Coupled-channel photoabsorption cross-section and its invariances

Statement

A diatomic molecule in a vibrational level χ_i of energy E_i absorbs a photon of energy E_ph. It reaches the energy E = E_i + E_ph in a set of N coupled electronic states, called channels. An upper state is a column vector χ(R) of N nuclear functions χ_j(R) of the internuclear distance R, and M_j(R) is the electronic transition dipole moment from the initial state to channel j. The index j labels components; the labels i, b and En denote whole states. SI units are used. Under premises P1 to P4 below, three results hold.

(a) Cross-section. With K = π/(3ħcε₀),

σ(E) = K E_ph [ Σ_n |⟨χ_En|M|χ_i⟩|² + Σ_b |⟨χ_b|M|χ_i⟩|² δ(E − E_b) ],  (1)

⟨χ|M|χ_i⟩ = Σ_j ∫ χ_j*(R) M_j(R) χ_i(R) dR.  (2)

The χ_En are the energy-normalised continuum solutions, one for each open channel n. The χ_b are the bound states, of energy E_b and unit norm. The amplitude (2) is a vector in the molecular frame, and its squared modulus is summed over the three Cartesian components. All channels, closed ones included, add inside the modulus and can interfere; the solutions n add outside it.

For a photon wavenumber ν̃ in cm⁻¹, M in atomic units ea₀ and continuum states normalised per cm⁻¹, the continuum part is

σ = 2.69 × 10⁻¹⁸ cm² × ν̃ × Σ_n |⟨χ_ν̃n|M|χ_i⟩|².  (3)

(b) Invariance. The cross-section is unchanged by a unitary mixing of the continuum solutions at one energy. It is also unchanged by a twice differentiable, R-dependent orthogonal transformation of channels that share a range of R. In particular it is the same in the diabatic and adiabatic bases when such a transformation connects them.

(c) Sum rule. With the bound lines included,

∫ (σ/E_ph) dE = K ⟨χ_i|M·M|χ_i⟩ = K Σ_j ∫ |M_j(R)|² χ_i(R)² dR.  (4)

In (2) and (4), term j is integrated over the range of R of channel j. At fixed χ_i, fixed diabatic moments and fixed ranges of the channels, the total (4) is independent of the upper potentials and of their couplings.

Premises

P1. Rotation is left out: the molecular axis is fixed during absorption and randomly oriented. The upper states are spanned by N real, orthonormal diabatic electronic functions, whose derivative couplings are zero. With reduced mass μ and a real symmetric potential matrix V(R), the channel vectors obey

Hχ = Eχ,  H = −(ħ²/2μ) d²/dR² + V(R).  (5)

An off-diagonal element of V may be a contact term, proportional to a δ function of R.

P2. Each diagonal element of V either tends to a threshold T_j at large R or grows without bound, in which case its channel is closed at all energies. The departures from the thresholds and the off-diagonal elements are integrable at large R. Each component vanishes at the inner end of its range, which is R = 0, an impenetrable wall, or −∞ for a model potential continued there. It is further assumed that H is self-adjoint with these boundary conditions and that the bound and scattering states obeying them form a complete set.

P3. The initial function χ_i is real and normalised. It belongs to an electronic state that is not coupled to the channels in the absence of light, and E_i lies below the spectrum of H. The vector d(R) = M(R)χ_i(R) is square-integrable.

P4. The light is monochromatic and linearly polarised. It acts through the electric dipole interaction, to first order, so that Fermi's golden rule applies. Radiative and collisional broadening are left out.

Proof

Step 1. Energy normalisation

Channel j is open when E > T_j, and its wave number is then k_j = √(2μ(E − T_j))/ħ. Let χ_En be the solution with an incoming wave in channel n alone. At large R its closed components decay, and its open components are

(χ_En)_j → C_j [δ_jn exp(−ik_jR) − S_jn exp(ik_jR)],  C_j = √(μ/(2πħ²k_j)).  (6)

This defines the scattering matrix S. To show that the C_j give energy normalisation, write χ for χ_En and ξ for the solution m at energy E₁. Multiply the equation for χ by ξ†, multiply the adjoint equation for ξ by χ, subtract, and integrate up to a large distance L. The matrix V drops out because it is real and symmetric, and the inner end contributes nothing. With a prime for d/dR,

(E − E₁) ∫^L ξ†χ dR = (ħ²/2μ) [ξ′†χ − ξ†χ′] at R = L.  (7)

For E₁ = E the left side is zero. On inserting (6), the cross terms between incoming and outgoing waves cancel, and the right side becomes (i/2π)[δ_mn − (S†S)_mn]. Hence S is unitary.

For E₁ ≠ E the cross terms oscillate with the sum of the two wave numbers and stay finite at E₁ = E after division by E − E₁. By the Riemann–Lebesgue lemma they vanish as distributions when L → ∞. The same lemma allows the coefficients of the remaining terms to be taken at E₁ = E. With Δ_j = k_j(E) − k_j(E₁), these terms give

∫^L ξ†χ dR → Σ_j i [δ_jm δ_jn exp(−iΔ_jL) − S_jm* S_jn exp(iΔ_jL)] / [2π(E − E₁)].

Each Δ_j has a simple zero at E₁ = E and the sign of E − E₁. Therefore the principal value of cos(Δ_jL)/(E − E₁) tends to zero, and sin(Δ_jL)/[π(E − E₁)] tends to δ(E − E₁). It follows that

⟨χ_E₁m|χ_En⟩ = ½ [δ_mn + (S†S)_mn] δ(E − E₁) = δ_mn δ(E − E₁).  (8)

Step 2. Rate and cross-section

Let the electric field be F₀ ê cos(E_ph t/ħ), with ê a unit vector. The part of the cosine that drives absorption has amplitude F₀/2. Integrating the dipole operator over the electrons gives M_j for channel j, so the matrix element of this part is −(F₀/2) ê·a_n, where a_n = ⟨χ_En|M|χ_i⟩.

By (8), each solution n contributes unit density of states. The golden rule gives the rate

w = (2π/ħ)(F₀²/4) Σ_n |ê·a_n|².

For random orientation, the average of the product of two Cartesian components of ê is 1/3 for equal components and zero otherwise. Thus |ê·a_n|² averages to |a_n|²/3. The photon flux is the intensity ε₀cF₀²/2 divided by E_ph, and the cross-section is the averaged rate divided by this flux:

σ = [πF₀²/(6ħ)] [2E_ph/(ε₀cF₀²)] Σ_n |a_n|² = K E_ph Σ_n |a_n|².

For a bound final state the golden rule has δ(E − E_b) in place of the unit density. This proves (1).

Normalisation per unit wavenumber multiplies each continuum vector by √(hc). Since E_ph = hcν̃, the product E_ph|a_n|² equals ν̃|⟨χ_ν̃n|M|χ_i⟩|². Measuring M in units of ea₀ leaves the constant K(ea₀)² = 4π²αa₀²/3, where α is the fine-structure constant and a₀ the Bohr radius. This is (3).

Step 3. Invariance

Any other orthonormal set of solutions at energy E has the form Σ_n χ_En Q_nm with a unitary matrix Q. Its amplitudes are Σ_n Q_nm* a_n. Their squared moduli add up to Σ_n |a_n|², because QQ† = 1.

Next, replace the row of electronic functions by that row times a real orthogonal matrix U(R). The total wave function is unchanged if the channel vector becomes χᵃ = Uᵀχ. The moments are linear in the electronic functions and become Mᵃ = UᵀM. The product rule gives

Uᵀ (d/dR)(Uχᵃ) = (d/dR + τ)χᵃ,  τ = UᵀU′.

Applying this twice turns (5) into Hᵃχᵃ = Eχᵃ, with

Hᵃ = −(ħ²/2μ)(d/dR + τ)² + UᵀVU.  (9)

The solutions of (5) and (9) thus correspond one to one, at the same energies. Since UUᵀ = 1, at every R

ξᵃ†χᵃ = ξ†χ  and  χᵃ†Mᵃ = χ†M.

The first equality preserves the normalisation, and the second preserves every amplitude (2). This proves (b).

The adiabatic basis is the one in which UᵀVU is diagonal. For two channels let U have the rows (cos θ, −sin θ) and (sin θ, cos θ). The off-diagonal element is V₁₂ cos 2θ − ½(V₁₁ − V₂₂) sin 2θ, and it vanishes for

tan 2θ = 2V₁₂/(V₁₁ − V₂₂).

Then τ₂₁ = −τ₁₂ = θ′, and

M₁ᵃ = M₁ cos θ + M₂ sin θ,  M₂ᵃ = −M₁ sin θ + M₂ cos θ.

Constant diabatic moments therefore become R-dependent wherever θ varies. The proof uses both this transformation of M and the derivative coupling τ in (9).

Step 4. Sum rule

With the normalisation (8), the completeness in P2 reads

Σ_b |χ_b⟩⟨χ_b| + Σ_n ∫ |χ_En⟩⟨χ_En| dE = 1,

where the integral for solution n starts at T_n. By P3, E_ph is positive for every final state, so (1) may be divided by it. Each amplitude (2) is the projection of d on a final state. Integration over E, with completeness applied to each Cartesian component of d, gives

∫ (σ/E_ph) dE = K [ Σ_b |⟨χ_b|d⟩|² + Σ_n ∫ |⟨χ_En|d⟩|² dE ] = K⟨d|d⟩.

This is (4). The norm ⟨d|d⟩ depends only on χ_i, the moments and the ranges of the channels, which proves (c).

Illustration: a two-channel model of the CO B–D′ type

The model illustrates (1) and (4). It has a bound channel 1, labelled B, and a repulsive channel 2, labelled D′, with atomic masses of 12 and 16 amu. Its potentials, moments and initial state are assumed, so the results are the model's and not the molecule's.

Channel 1 is harmonic, with an assumed quantum ħω of 2000 cm⁻¹. Its uncoupled level v = 0 lies an assumed 87000 cm⁻¹ above E_i. Measure the energy ε from the minimum of this channel in units of ħω, and the displacement q from the minimum in units of √(ħ/(μω)) = 0.0496 Å. In these units the assumed potentials are

V₁₁ = q²/2,  V₂₂ = 1 + 1/(q − 1)²,  V₁₂ = λ δ(q − 2).

Channel 1 extends over the whole q axis. Channel 2 has a wall at q = 1 and its threshold at ε = 1, and the curves cross at q = 2. Assume also χ_i = π^(−1/4) exp[−(q + 1)²/2], M₂ = 0 and a constant M₁ = 0.3 ea₀. The total (4) is then KM₁² = 2.42 × 10⁻¹⁹ cm².

The Green function of uncoupled channel j, the kernel of (ε + ½ d²/dq² − V_jj)⁻¹, is 2y_L(q_<)y_R(q_>)/W. Here q_< and q_> are the smaller and larger of its two arguments, y_L vanishes at the inner end, y_R decays or is outgoing at large q, and W = y_L dy_R/dq − y_R dy_L/dq.

For channel 1, the even and odd solutions are confluent hypergeometric functions:

y_e = exp(−q²/2) ₁F₁(1/4 − ε/2; 1/2; q²),
y_o = q exp(−q²/2) ₁F₁(3/4 − ε/2; 3/2; q²).

With ρ = Γ(3/4 − ε/2)/Γ(1/4 − ε/2), their growing parts cancel on the left in y_L = y_e + 2ρy_o and on the right in y_R = y_e − 2ρy_o, and W = −4ρ.

For channel 2, put k = √(2(ε − 1)) and x = k(q − 1), with k = i|k| below threshold. Then y_L = s(x) = (sin x)/x − cos x, y_R = t(x) = exp(ix)(1/x − i) and W = −k.

Write g_j(q) for the Green function with one argument at the crossing, and g_j for its value at q = 2:

g₁ = 2ρ y_o(2)² − y_e(2)²/(2ρ),  g₂ = −2s(k)t(k)/k.

The uncoupled wave f(q) = √(2/(πk)) s(x) has the incoming amplitude of (6), up to a phase. The coupled solution with the same incoming wave obeys

χ₁(q) = λ g₁(q) χ₂(2),  χ₂(q) = f(q) + λ g₂(q) χ₁(2).

Setting q = 2 gives χ₂(2) = f(2)/(1 − λ²g₁g₂). Expansion of g₁(q) in the normalised oscillator functions φ_v gives its overlap with χ_i:

A(ε) = Σ_v c_v φ_v(2)/(ε − v − ½),  c_v = exp(−1/4)(−1/√2)^v/√(v!).

The coefficients c_v = ⟨φ_v|χ_i⟩ follow from the generating function of the Hermite polynomials. Equation (1) becomes, for ε > 1,

σ = KM₁² (E_ph/ħω) P(ε),  P(ε) = λ²A² f(2)²/|1 − λ²g₁g₂|².  (10)

A bound state has no term f and requires λ²g₁g₂ = 1. Its components are proportional to g₁(q) and λg₁g₂(q). Below threshold ∫ g_j(q)² dq = −dg_j/dε, by differentiation of the resolvent, so its share of the total is

p = A²/(−dg₁/dε − λ²g₁² dg₂/dε).  (11)

For ε < ½ both g_j are negative and decreasing, so g₁g₂ rises from 0 to ∞ and there is one bound state. Between ½ and 1 the product is either negative or rising towards its threshold value 0.476, so for λ ≤ 1 there is no second one. The sum rule (4) then reads p + ∫ P dε = 1.

The table follows from (10) and (11) for two assumed couplings, with P integrated numerically up to ε = 5. The v = 1 resonance is located at the zero of Re(1 − λ²g₁g₂) below ε = 3/2. At λ = 0 the spectrum consists of lines with shares c_v².

Quantity | λ = 0 | λ = 0.5 | λ = 1
Shift of the v = 0 line (cm⁻¹) | 0 | −3.03 | −16.2
Shift of the v = 1 resonance (cm⁻¹) | 0 | −40.0 | −277
σ at that resonance (cm²) | δ line | 2.13 × 10⁻¹⁶ | 2.43 × 10⁻¹⁷
Share p of the v = 0 line | 0.6065 | 0.6037 | 0.5906
Share of 1 < ε < 5 | 0.3933 | 0.3961 | 0.4092
Sum of the two shares | 0.9998 | 0.9998 | 0.9998

Doubling the coupling lowers the cross-section at the resonance by a factor of 8.8 and moves strength from the bound line into the continuum. In each column the two shares add up to 1 within one part in a thousand, and by (4) the remainder is the strength above ε = 5.

Equation (10) gives the continuum cross-section, plotted here on a logarithmic scale against ε for λ = 0.5 and λ = 1, with the same potentials, moments and initial state. The v = 1 and v = 2 levels, which give δ lines at the marked energies when λ = 0, appear as resonances below those energies. The stronger coupling shifts them further down, broadens them and lowers their peaks.

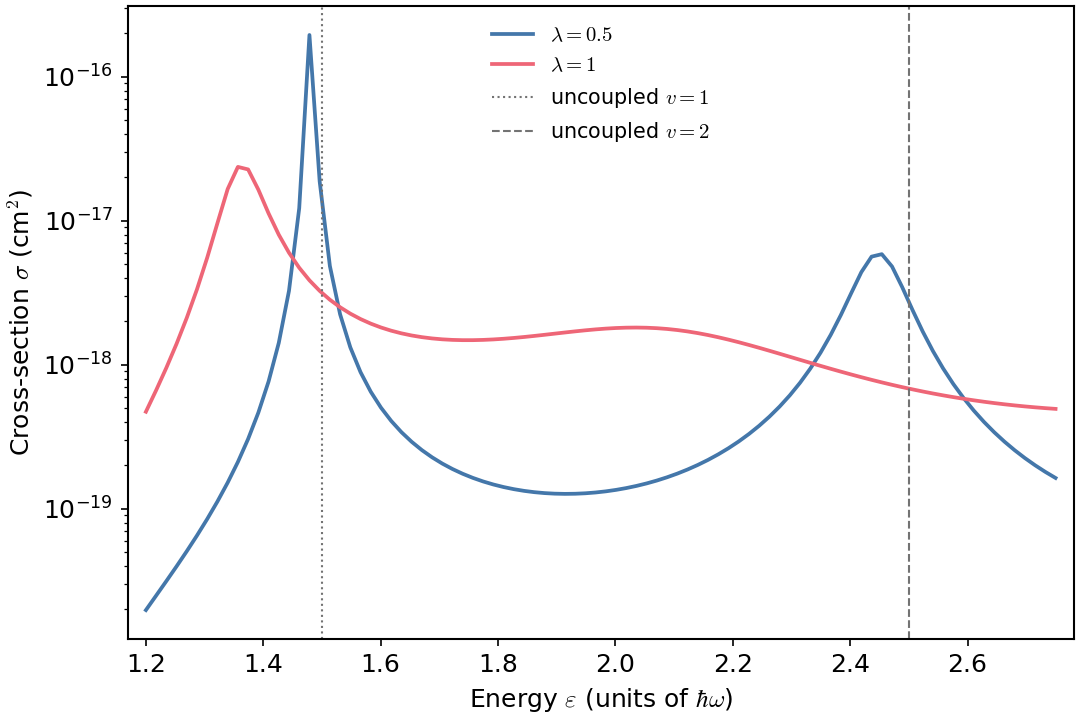

